Gold in a silicon slice with both faces open: how the kick-out profile responds to a change of conditions

THE QUESTION

A float-zone silicon slice of thickness L = 1 mm, with a gold source on both faces, is annealed for t = 3600 s at 1000 °C. One condition of this anneal is then changed. Does the concentration of gold on lattice sites at the centre of the slice rise or fall, and by what factor?

This page answers for seven changes: a longer anneal, a thinner slice, a weaker source, a higher temperature, faces that hold an excess of self-interstitials, one closed face, and sinks inside the slice. Each answer is first reasoned out and then calculated. The slice is treated as a model: the kick-out mechanism and the material parameters are assumed, and all numbers are results of that model.

THE MODEL

The coordinate x runs across the slice, with the centre at x = 0 and the faces at x = ±L/2. An interstitial gold atom takes a lattice site by pushing a silicon atom into the interstices:

  interstitial gold ⇌ substitutional gold + self-interstitial

The concentrations of the three species are C_i, C and C_I, in that order. There are four premises.

Premise 1. Interstitial gold moves so fast that C_i is uniform and constant, at a value set by the source.

Premise 2. The reaction is in local equilibrium, so C·C_I/C_i is a constant at a given temperature. Let C_I,eq be the thermal equilibrium concentration of self-interstitials, and let C_eq be the value of C that goes with it for the given source. Then

  C·C_I = C_eq·C_I,eq.   (1)

Premise 3. Substitutional gold is immobile and changes through this reaction alone. Self-interstitials diffuse with a constant coefficient D_I and meet no sinks inside the slice. Both faces are open, which means that they hold C_I at C_I,eq and therefore C at C_eq.

Premise 4. The storage of self-interstitials is left out: ∂C_I/∂t is dropped against ∂C/∂t. By (1) the ratio of these two rates is −C_I/C, so this is the premise C_I ≪ C.

Each gold atom that takes a site creates one self-interstitial, so

  ∂C_I/∂t = D_I ∂²C_I/∂x² + ∂C/∂t.

Drop the left side, insert (1), and write P = D_I·C_I,eq for the transport capacity of the self-interstitials. The result is

  ∂C/∂t = −P·C_eq ∂²(1/C)/∂x² = ∂/∂x (D_eff ∂C/∂x),   (2)

  D_eff = D*·(C_eq/C)²,  D* = P/C_eq.

We apply (2) from the start of the anneal. An initially empty slice means the limit in which a uniform starting concentration C_0 tends to zero.

THE DRAIN RULE

By (2), gold takes lattice sites at the rate at which the self-interstitials it creates drain away. Let C_m be the gold concentration at the centre, and suppose C_m ≪ C_eq. By (1), the centre then holds far more self-interstitials than the faces do, namely C_I = C_eq·C_I,eq/C_m.

For a profile of fixed shape, the gradient of C_I is proportional to this central value divided by L, and the flux is D_I times the gradient. The flux empties a layer whose thickness is also proportional to L. The rate per unit volume therefore goes as D_I·C_I/L², which gives

  dC_m/dt ∝ P·C_eq/(L²·C_m), and so C_m² ∝ P·C_eq·t/L².   (3)

This is the rule used for the predictions below: find the factor by which a change multiplies the drain at a given C_m, and take its square root.

THE CLOSED PROFILE

Put u = C/C_eq and u_m = C_m/C_eq. Equation (2) becomes ∂u/∂t = −D* ∂²(1/u)/∂x². The quantity 1/u is the supersaturation C_I/C_I,eq, equal to 1 at the faces and 1/u_m at the centre. For u_m ≪ 1 we idealise the faces by setting 1/u = 0 there. The next section bounds the error that this causes at the centre.

Try u = u_m(t)/w(x), with w(0) = 1, w′(0) = 0 and w(±L/2) = 0. Primes denote derivatives with respect to x. The equation separates into

  u_m·du_m/dt = −D*·w·w″.

Both sides must equal one constant, which we write as qD*/L² with q a pure number. For an initially empty slice,

  u_m² = 2qD*t/L²,  w″ = −q/(L²w).

Multiply the second equation by w′ and integrate from the centre:

  (w′)² = (2q/L²)·ln(1/w).

Substitute w = exp(−s²) with s ≥ 0. On the side x > 0 this gives w′ = −√(2q)·s/L, hence dx = 2L·exp(−s²) ds/√(2q), and

  x = L·√(π/(2q))·erf(s).

The face, where w = 0, corresponds to s → ∞. It must lie at x = L/2, which fixes q = 2π. Since s² = ln(C/C_m), the solution is

  C_m = (2C_eq/L)·√(πD*t) = (2/L)·√(πP·C_eq·t),   (4)

  2|x|/L = erf(√(ln(C/C_m))).   (5)

Equation (4) is the drain rule with its constant supplied. Equation (5) is a U-shaped profile with its minimum at the centre. Its shape, C/C_m against 2|x|/L, contains neither the time nor any material parameter. Halfway from the centre to a face C/C_m is 1.26, and nine tenths of the way it is 3.87.

A BOUND FOR THE CENTRE VALUE

The closed profile (5) diverges at the faces, whereas the model holds a finite value C_f there; in the reference anneal C_f = C_eq. The two problems are connected by the comparison principle for parabolic equations: two positive solutions of (2) that are ordered at the start and on the faces stay ordered. Below, C(0,t) is the centre value with the finite face concentration, and C_m is the value given by (4).

For an upper bound, advance the clock of the closed profile until its centre starts at C_0. It then lies above the wanted solution at the start and at the faces. Hence C(0,t) ≤ √(C_m² + C_0²), which tends to C_m for an initially empty slice.

For a lower bound, take the closed profile of a thicker slice with the same centre and thickness L/erf(σ), where σ > 0. By (4) its centre value is C_m·erf(σ). By (5) its value at x = ±L/2 is C_m·erf(σ)·exp(σ²). Choose σ so that this value reaches C_f at the end of the anneal. The thicker slice's profile starts from zero and stays below C_f on these planes at earlier times, so it lies below the wanted solution. Together,

  (1 − ε)·C_m ≤ C(0,t) ≤ C_m,   (6)

  with ε = 1 − erf(σ) and erf(σ)·exp(σ²) = C_f/C_m.

The fraction ε is the largest possible shortfall from (4). It tends to zero as C_m/C_f does, which gives the condition C_m ≪ C_eq a size.

THE REFERENCE ANNEAL

At T = 1273.15 K we assume C_eq = 1 × 10¹⁶ cm⁻³ and P = 3 × 10⁶ cm⁻¹ s⁻¹. Then D* = 3.0 × 10⁻¹⁰ cm²/s, and (4) gives

  C_m = 3.68 × 10¹⁴ cm⁻³,  u_m = 0.0368.

The supersaturation of self-interstitials at the centre is 1/u_m = 27.1. The bound (6) gives ε = 1.0 %. Each change below starts from this anneal and leaves the other conditions as they are.

CHANGE 1: THE ANNEAL LASTS FOUR TIMES AS LONG

Reasoning. The drain acts for longer, so the centre gains gold. By (1), however, the gold already in place lowers the concentration of self-interstitials and slows the drain. It is C_m² that grows at a steady rate, so four times the time should give twice the concentration.

Calculation. With t = 14400 s, equation (4) gives C_m = 7.37 × 10¹⁴ cm⁻³, a factor of 2. By (5) the whole closed profile is multiplied by this factor. The centre is now closer to the face concentration, and ε grows to 2.2 %.

CHANGE 2: THE SLICE IS HALF AS THICK

Reasoning. At a given C_m the gradient of self-interstitials doubles, and the volume to be drained through each unit of face area halves. The drain per unit volume is four times as strong, so C_m should double.

Calculation. With L = 0.50 mm, equation (4) gives C_m = 7.37 × 10¹⁴ cm⁻³, a factor of 2. In the variables x/L and D*t/L², equation (2) for u and the face condition u = 1 contain no further parameter. Changes 1 and 2 both multiply D*t/L² by four. They therefore give the same profile against x/L, with or without the idealisation of the faces, and the same ε.

CHANGE 3: THE SOURCE IS WEAKENED TO A QUARTER

The source now holds C_i at a fraction a = 1/4 of its former value.

Reasoning. By premise 2 the product C·C_I falls to a quarter. At the faces C_I is fixed, so the gold concentration there falls to a quarter. At the centre, a given C_m now goes with a quarter as many self-interstitials, so the drain is a quarter as strong. The centre should fall to one half, less steeply than the faces.

Calculation. The change replaces C_eq by a·C_eq. The capacity P belongs to the self-interstitials and stays the same, so D* = P/C_eq rises to 1.2 × 10⁻⁹ cm²/s. In the first form of (4), the prefactor contributes a and the square root contributes 1/√a, which leaves C_m ∝ √a. The result is C_m = 1.84 × 10¹⁴ cm⁻³, a factor of 0.500.

Measured against the new face concentration, the centre is fuller than before: u_m rises from 0.0368 to 0.0737, and ε is 2.2 %. A weaker source thus lowers the amount of gold at the centre and raises the degree of filling.

CHANGE 4: THE TEMPERATURE IS RAISED BY 20 K

We assume the Arrhenius laws P ∝ exp(−Q_P/(k_B·T)) and C_eq ∝ exp(−Q_C/(k_B·T)), where k_B is the Boltzmann constant, with assumed energies Q_P = 5 eV and Q_C = 2 eV.

Reasoning. The drain is proportional to P·C_eq, and both factors rise with temperature. After the square root, C_m has the mean of the two activation energies, (Q_P + Q_C)/2 = 3.5 eV. Its logarithmic slope is

  d ln C_m/dT = (Q_P + Q_C)/(2k_B·T²),

or 2.51 % per kelvin. Holding this slope over the whole step predicts a factor of 1.65.

Calculation. At the new temperature T₂ = 1293.15 K, P is multiplied by 2.02 and C_eq by 1.33, so D* is multiplied by 1.53. Equation (4) gives C_m = 6.03 × 10¹⁴ cm⁻³, a factor of

  exp[(Q_P + Q_C)·(1/T − 1/T₂)/(2k_B)] = 1.64.

This lies below the prediction because the slope falls as 1/T² along the step. The degree of filling u_m goes as √D* and has the smaller activation energy (Q_P − Q_C)/2 = 1.5 eV. It rises by a factor of 1.24, and ε becomes 1.3 %. To return to the reference value of C_m at the higher temperature, the anneal must be cut to 1342 s.

CHANGE 5: THE FACES HOLD AN EXCESS OF SELF-INTERSTITIALS

Both faces now hold C_I = S·C_I,eq with S = 4, while the source is unchanged. By (1) the gold concentration at the faces is C_f = C_eq/4, the same as in change 3.

Reasoning. The drain is driven by the difference in C_I between the centre and the faces. At the end of the reference anneal this difference is (1/u_m − 1)·C_I,eq. The change removes the fraction (S − 1)/(1/u_m − 1) = 11 % of it. Earlier in the anneal the centre is more supersaturated, and the fraction removed is smaller. After the square root we expect a fall of no more than about half this fraction, 5.7 %.

Calculation. The product C·C_I is unchanged, so equation (2) is unchanged. The face value does not enter (4) or (5), and the closed profile shows no response. The size of the remaining effect follows from (6), now with C_f/C_m = 6.79, which gives ε = 4.8 %.

The sign follows from the comparison principle: a lower face concentration cannot raise the centre value. The new centre value is at least (1 − ε)·C_m and the old one is at most C_m, so the fall lies between zero and 4.8 %.

Changes 3 and 5 thus give equal concentrations at the faces, while their centre values differ by a factor of at least 1.90. The face concentration by itself does not determine the centre concentration. The source acts on the centre through the product C·C_I.

CHANGE 6: ONE FACE IS CLOSED

One face now lets no self-interstitials pass, so ∂C_I/∂x = 0 there, and by (1) ∂C/∂x = 0 as well. Premise 1 still holds, and the other face stays open.

Reasoning. One of the two exits is gone, so the concentration should fall. The point farthest from an exit moves from the centre to the closed face, and its distance from the exit doubles. The drain there is a quarter as strong, so the minimum of the profile should halve. The centre plane now lies between the minimum and the open face, so it should keep more than half of its former value.

Calculation. Reflect the slice in its closed face. The result is a slice of thickness 2L with both faces open, whose symmetry satisfies the condition of zero flux. Equations (4) and (5) apply with L replaced by 2L and with x measured from the closed face. The minimum is 1.84 × 10¹⁴ cm⁻³, half the reference C_m.

The centre plane of the actual slice lies at L/2 from the closed face. There (5) reads erf(s) = 1/2, so s = 0.477 and exp(s²) = 1.26. The concentration on that plane is 2.31 × 10¹⁴ cm⁻³, a factor of 0.628 relative to the reference anneal. Since the concentration still grows as √t, restoring the reference value takes an anneal 2.54 times as long.

CHANGE 7: THE SLICE CONTAINS SINKS

Uniformly distributed sinks now remove self-interstitials at the rate (C_I − C_I,eq)/τ per unit volume, where τ is a constant lifetime. They define a length ℓ = √(D_I·τ), for which we assume 0.5 mm. Their strength is measured by b = L²/ℓ², here 4.0.

Reasoning. The sinks are a second drain in parallel with the faces, so C_m should rise. With q = 2π, diffusion drains the centre at the rate 2πD_I·C_I/L². The sinks add D_I·C_I/ℓ². If the shape of the profile stayed the same, the drain would be multiplied by 1 + b/(2π), and C_m by the square root of this, 1.28.

Calculation. With the sink term, the equation for u becomes

  ∂u/∂t = D*·[−∂²(1/u)/∂x² + (1/u − 1)/ℓ²].

We drop the 1 against 1/u, which extends to the sinks the idealisation already made at the faces. The trial form u = u_m(t)/w(x) then separates again:

  u_m² = 2qD*t/L²,  L²·w″ = −q/w + b·w.

So C_m still grows as √t, and it is multiplied by √(q/(2π)), where q has yet to be found. Multiply the equation for w by w′, integrate from the centre and put w = exp(−s²):

  L²·(w′)² = 2q·s² − b·(1 − exp(−2s²)).

The distance from w = 1 to w = 0 must be L/2. With h(s) = (1 − exp(−2s²))/s², this condition is

  ∫₀^∞ exp(−s²) ds/√(2q − b·h(s)) = 1/4.   (7)

The function h falls from 2 to 0, so the integrand is real and finite for q > b. The integral decreases with q and increases with b. Therefore q must grow with b, which confirms the predicted sign.

For weak sinks, write q = 2π + δq and expand (7) to first order. The first-order terms must cancel:

  2δq·∫₀^∞ exp(−s²) ds = b·∫₀^∞ exp(−s²)·h(s) ds.

The integral on the left is √π/2. The one on the right is √π·(√3 − 1), by the formula ∫₀^∞ [exp(−αs²) − exp(−βs²)] ds/s² = √π·(√β − √α) with α = 1 and β = 3. Hence

  q = 2π + (√3 − 1)·b to first order in b.

For our b this value of q gives a factor of 1.21. Solving (7) numerically gives q = 9.32 and C_m = 4.49 × 10¹⁴ cm⁻³, a factor of 1.22.

The reasoned estimate was too high because the shape does change. At the centre, L²·C″/C = −L²·w″ = q − b. This curvature falls from 2π = 6.28 without sinks to 5.32 with them. The flatter profile sends fewer self-interstitials from the centre to the faces, which offsets part of the gain from the sinks.

THE ANSWERS TOGETHER

The list gives the concentration on the centre plane, as a multiple of the reference value, for the idealised faces.

  1. Four times the anneal time: 2
  2. Half the thickness: 2
  3. Source weakened to a quarter: 0.500
  4. Temperature raised by 20 K: 1.64
  5. Fourfold supersaturation at the faces: 1 (between 0.952 and 1 with the finite face values)
  6. One face closed: 0.628
  7. Sinks with ℓ = 0.5 mm: 1.22

For small changes about the reference anneal, with both faces open and C_m ≪ C_eq, the effects add in the logarithm:

  δ ln C_m = (1/2)·δ ln t − δ ln L + (1/2)·δ ln a + (Q_P + Q_C)·δT/(2k_B·T²) + (√3 − 1)·b/(4π).

To first order, one extra kelvin is therefore offset in this model by an anneal shorter by 5.0 % or by a slice thicker by 2.5 %.

The shape of the profile separates the changes into two groups. Changes 1 to 5 leave the closed profile C/C_m against 2|x|/L as it is in (5), so that shape cannot tell them apart. Changes 6 and 7 alter it: a closed face moves the minimum from the centre to that face, while the sinks keep the minimum at the centre and make it flatter.

Compared with the closed profile of the reference anneal (L = 1 mm, t = 3600 s, 1000 °C), those after changes 1 to 4 are only shifted up or down when C is plotted on a logarithmic axis against x/L, and changes 1 and 2 give the same curve. Closing the face at x = −L/2 (change 6) instead makes the profile lopsided: it falls to half the reference C_m at that face and keeps 0.628 times the reference value on the centre plane. The curves stop just short of the faces, because the closed profile diverges at an open one.

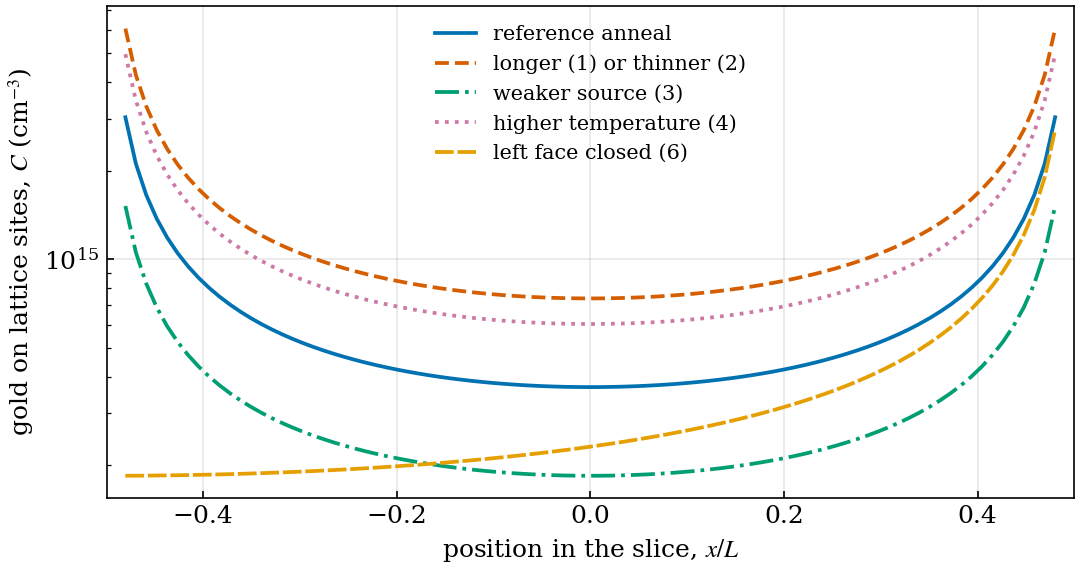

